# Zeldovich factor and nucleation rate of a spherical cap on a substrate

## Geometry, barrier and supply

Metal atoms condense as small islands on a flat oxide dielectric. Each island is a spherical cap with radius of curvature $R$ and contact angle $\theta$, measured through the metal, with $0<\theta<\pi$. The surface energy $\gamma$ of the metal is isotropic, and $\Omega$ is the volume per atom. The supply, meaning vapour and adatoms in mutual equilibrium, has a chemical potential higher than that of the bulk metal by $\Delta\mu>0$.

The cap volume is $\tfrac{4}{3}\pi R^3 f$ with

$$f(\theta)=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.$$

The curved surface has area $2\pi R^2(1-\cos\theta)$ and the base has area $\pi R^2\sin^2\theta$. By Young's equation, replacing bare substrate by metal-covered substrate changes the energy per area by $-\gamma\cos\theta$. The interfacial energy of the cap is therefore

$$\pi R^2\gamma\left[2(1-\cos\theta)-\sin^2\theta\cos\theta\right]=4\pi R^2\gamma f .$$

A cap of $n=4\pi R^3f/(3\Omega)$ atoms thus has the work of formation

$$W(n)=-n\,\Delta\mu+(36\pi f)^{1/3}\gamma\,(\Omega n)^{2/3}.$$

Setting $dW/dn=0$ gives the critical cap:

$$R^*=\frac{2\gamma\Omega}{\Delta\mu},\qquad n^*=\frac{4\pi R^{*3}f}{3\Omega},\qquad W^*=\frac{4\pi\gamma R^{*2}f}{3}=\frac{n^*\Delta\mu}{2}.$$

At fixed $\Delta\mu$ the radius $R^*$ does not depend on $\theta$, while $n^*$ and $W^*$ are proportional to $f$.

Let $\beta$ be the rate at which one cap captures atoms, and $\beta^*$ its value at $R^*$. Two kinds of supply are considered.

* **Direct supply.** Every element of the curved surface receives the same flux $\Phi$ of atoms per area and time, and every arriving atom sticks. Then
$$\beta_{\rm dir}=2\pi R^2(1-\cos\theta)\,\Phi .$$
* **Surface diffusion.** Adatoms of density $N_1$ hop on a square lattice of spacing $a$ with total hop rate $\nu$, so that $D_s=\nu a^2/4$. A strip of width $a$ along the contact line holds $N_1a$ adatoms per length, and one quarter of their hops lead to the cap. With the density kept at $N_1$ up to the contact line, the capture rate per length is $N_1a\nu/4=N_1D_s/a$. Applied to each element of the contact line, this gives
$$\beta_{\rm sd}=2\pi R\sin\theta\,\frac{N_1D_s}{a}.$$

The equilibrium population of caps, per substrate area, is taken as $N_n=N_1e^{-W(n)/k_BT}$ for $n\ge2$; for $n=1$ it is the adatom density $N_1$ itself. The result to be derived is the steady number of caps per substrate area and time that pass the critical size:

$$\boxed{J=Z\,\beta^*N_1e^{-W^*/k_BT},\qquad Z=\sqrt{\frac{\Delta\mu}{6\pi k_BT\,n^*}}=\frac{Z_{\rm hom}}{\sqrt f}}$$

Here $Z_{\rm hom}$ is the Zeldovich factor of a full sphere at the same $\Delta\mu$, $T$, $\gamma$ and $\Omega$. Both derivations give the leading order for $\Delta\mu\to0$ at fixed $T$, $\gamma$, $\Omega$ and $\theta$. In this limit $W^*/k_BT$ grows as $\Delta\mu^{-2}$, $n^*$ grows as $\Delta\mu^{-3}$, and $Z$ falls as $\Delta\mu^{2}$.

## First derivation: summing the chain of sizes

Caps change size by one atom at a time. Let $c_n$ be the steady density of caps with $n$ atoms, $\beta_n$ their capture rate and $\alpha_n$ their loss rate. The net flux from $n$ to $n+1$ is

$$J=\beta_nc_n-\alpha_{n+1}c_{n+1},$$

and in the steady state it is the same for all $n$. Detailed balance in the equilibrium population requires $\beta_nN_n=\alpha_{n+1}N_{n+1}$. Eliminating $\alpha_{n+1}$ gives

$$\frac{J}{\beta_nN_n}=\frac{c_n}{N_n}-\frac{c_{n+1}}{N_{n+1}} .$$

The adatom density is held at $c_1=N_1$, and caps are removed on reaching a size $M$ well beyond $n^*$, so $c_M=0$. Summing from $n=1$ to $M-1$ makes the right side telescope to 1:

$$J=\left[\sum_{n=1}^{M-1}\frac{1}{\beta_nN_n}\right]^{-1}.$$

The terms contain $e^{W(n)/k_BT}$ and are concentrated around $n^*$. The second derivative there is

$$W''(n^*)=-\frac{2}{9}(36\pi f)^{1/3}\gamma\,\Omega^{2/3}n^{*-4/3}=-\frac{\Delta\mu}{3n^*},$$

where the last step uses $dW/dn=0$. With $\pi Z^2=-W''(n^*)/(2k_BT)$, the expansion to second order is

$$\frac{W(n)}{k_BT}\simeq\frac{W^*}{k_BT}-\pi Z^2(n-n^*)^2,\qquad Z=\sqrt{\frac{\Delta\mu}{6\pi k_BTn^*}} .$$

The width of the peak is of order $1/Z$. It grows without bound in the stated limit, so the sum becomes an integral. Relative to $n^*$ the width is of order $1/(Zn^*)=\sqrt{3\pi k_BT/W^*}$, which tends to zero. Since $\beta_n$ is a power of $n$, it can be replaced by $\beta^*$. Hence

$$\sum_n\frac{1}{\beta_nN_n}\simeq\frac{e^{W^*/k_BT}}{\beta^*N_1}\int_{-\infty}^{\infty}e^{-\pi Z^2x^2}dx=\frac{e^{W^*/k_BT}}{Z\beta^*N_1}.$$

The inverse is the boxed rate. Because $n^*\propto f$, the square root gives $Z=Z_{\rm hom}/\sqrt f$.

## Second derivation: growth law and diffusion in radius

This route uses the radius as a continuous variable and obtains the kinetics from the growth law of a cap.

**Growth law.** At fixed $\theta$, adding an atom raises the interfacial energy by

$$\frac{d(4\pi f\gamma R^2)}{dn}=\frac{8\pi f\gamma R}{4\pi fR^2/\Omega}=\frac{2\gamma\Omega}{R}.$$

A cap is therefore in balance with a supply whose chemical potential exceeds the bulk value by $2\gamma\Omega/R$. For a dilute supply, the capture rate is proportional to $e^{\mu/k_BT}$. The loss rate of the cap, which equals the capture rate at balance, is thus $\beta\exp[(2\gamma\Omega/R-\Delta\mu)/k_BT]$. The mean growth rate follows as

$$\frac{dR}{dt}=\frac{\Omega\,\beta}{4\pi fR^2}\left[1-\exp\left(-\frac{\Delta\mu-2\gamma\Omega/R}{k_BT}\right)\right].$$

It vanishes at $R^*$. To first order in $x=R-R^*$,

$$\frac{dx}{dt}=\lambda x,\qquad \lambda=\frac{\beta^*\gamma\Omega^2}{2\pi f\,k_BT\,R^{*4}} .$$

The positive sign of $\lambda$ expresses the instability: a cap larger than critical grows and a smaller one shrinks.

**Equilibrium density.** Let $\rho(R)\,dR$ be the number of caps per substrate area with radius in $dR$. In equilibrium

$$\rho_{\rm eq}(R)=N_1\frac{4\pi fR^2}{\Omega}\,e^{-W(R)/k_BT},\qquad W(R)=4\pi f\left(\gamma R^2-\frac{R^3\Delta\mu}{3\Omega}\right).$$

The second derivative of $W(R)$ at $R^*$ is $-8\pi f\gamma$. With the factor $R^2$ held at its value at $R^*$,

$$\rho_{\rm eq}\simeq\rho^*e^{\kappa x^2/2},\qquad \kappa=\frac{8\pi f\gamma}{k_BT},\qquad \rho^*=N_1\frac{4\pi fR^{*2}}{\Omega}e^{-W^*/k_BT}.$$

**Steady flux.** Random gains and losses add a diffusion term with coefficient $D_R$ to the drift:

$$J=\lambda x\,\rho-D_R\frac{d\rho}{dx}.$$

The flux must vanish for $\rho=\rho_{\rm eq}$, which fixes $D_R=\lambda/\kappa$. Writing $\rho=\rho_{\rm eq}\,q$ gives $J=-D_R\,\rho_{\rm eq}\,dq/dx$. A constant flux then requires

$$\frac{d^2q}{dx^2}+\kappa x\frac{dq}{dx}=0 .$$

Caps well below critical size have their equilibrium density, so $q\to1$ for $x\to-\infty$; large caps are removed, so $q\to0$ for $x\to+\infty$. The solution is

$$q(x)=\tfrac12\,{\rm erfc}\left(x\sqrt{\kappa/2}\right),\qquad \left.\frac{dq}{dx}\right|_{0}=-\sqrt{\frac{\kappa}{2\pi}} .$$

Evaluating the flux at $x=0$ gives

$$J=\frac{\lambda}{\kappa}\,\rho^*\sqrt{\frac{\kappa}{2\pi}}=\frac{\lambda\,\rho^*}{\sqrt{2\pi\kappa}} .$$

Inserting $\lambda$, $\kappa$ and $\rho^*$,

$$J=\frac{\Omega}{2\pi R^{*2}}\sqrt{\frac{\gamma}{f\,k_BT}}\;\beta^*N_1e^{-W^*/k_BT}.$$

The factor in front of $\beta^*$ depends on angle as $1/\sqrt f$, since $R^*$ does not contain $\theta$. Substituting $\Delta\mu=2\gamma\Omega/R^*$ and $n^*=4\pi R^{*3}f/(3\Omega)$ into the boxed $Z$ yields the same factor, so the two rates coincide.

## What each route assumes

Both routes use the capillary form of $W$ with constant $\gamma$ and $\theta$, no energy of the contact line, the equilibrium population normalised by $N_1$, and the limit $\Delta\mu\to0$.

* **The first route** assumes steps of one atom and detailed balance between neighbouring sizes. It needs no growth law and no diffusion equation. The capillary form enters the limiting result through $W^*$ and $W''(n^*)$.
* **The second route** assumes a continuous radius, a dilute supply, a drift linear in $R-R^*$, and random size changes described by a diffusion term. Equilibrium is used to fix $D_R$, in place of detailed balance for each step.

## Rates for the two supplies

Inserting the capture rates and using $\sqrt f=\tfrac12(1-\cos\theta)\sqrt{2+\cos\theta}$ gives

$$J_{\rm dir}=2N_1\Phi\,\Omega\sqrt{\frac{\gamma}{k_BT(2+\cos\theta)}}\;e^{-W^*/k_BT},$$

$$J_{\rm sd}=\frac{2N_1^2D_s\Omega}{aR^*}\cot\frac{\theta}{2}\sqrt{\frac{\gamma}{k_BT(2+\cos\theta)}}\;e^{-W^*/k_BT}.$$

For direct supply at fixed $T$, $\gamma$, $\Omega$, $N_1$ and $\Phi$, the factor before the exponential differs between any two angles by less than $\sqrt3$: the smaller capture area nearly offsets the larger $Z$. For surface diffusion the factor vanishes as $\theta\to\pi$, where the contact line shrinks to a point. If both supplies act together, their capture rates add, and so do the two values of $J$.

**Model metal on an oxide.** The following parameters are all assumed: $T$ = 700 K, $\theta$ = 70°, $\gamma$ = 0.5 J/m², $\Omega$ = 0.012 nm³, $\Delta\mu$ = 0.1 eV, $N_1$ = 10¹² cm⁻², $\Phi$ = 10¹⁶ cm⁻² s⁻¹, $D_s$ = 10⁻⁶ cm²/s and $a$ = 0.3 nm.

They give $f$ = 0.253, $R^*$ = 0.749 nm, $n^*$ = 37.2, $W^*$ = 1.86 eV and $W^*/k_BT$ = 30.8. The Zeldovich factor is 0.0486, against 0.0245 for the full sphere.

| Supply | $\beta^*$ (s⁻¹) | $J$, boxed formula (cm⁻² s⁻¹) | $J$, sum over sizes (cm⁻² s⁻¹) |
|---|---|---|---|
| Direct | 232 | 0.467 | 0.465 |
| Surface diffusion | 1.47 × 10⁷ | 2.97 × 10⁴ | 2.97 × 10⁴ |

The last column evaluates the sum of the first derivation term by term, with $M$ = 300. For both supplies it agrees with the boxed formula within one percent. In this model, surface diffusion gives the larger rate.

The replacement of the sum over sizes by a Gaussian integral, made in the first derivation, is illustrated for direct supply at $T$ = 700 K, $\theta$ = 70° and $\Delta\mu$ = 0.1 eV, with the other parameters as above. The terms $1/(\beta_nN_n)$, drawn as a continuous curve and divided by their value at $n^*$, are compared with $e^{-\pi Z^2(n-n^*)^2}$. They form a slightly asymmetric peak close to $n^*$ = 37.2, which the Gaussian follows closely.

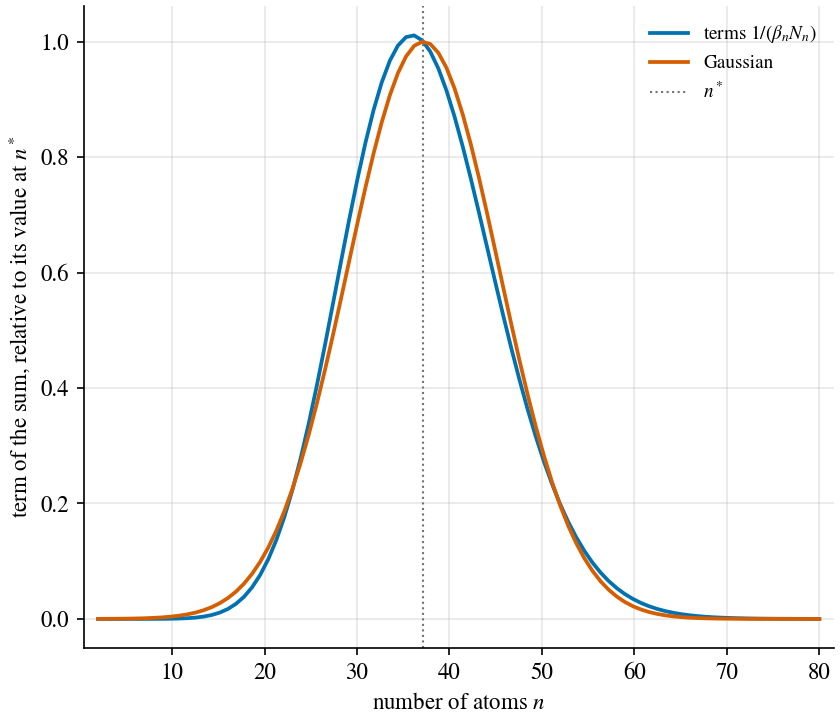

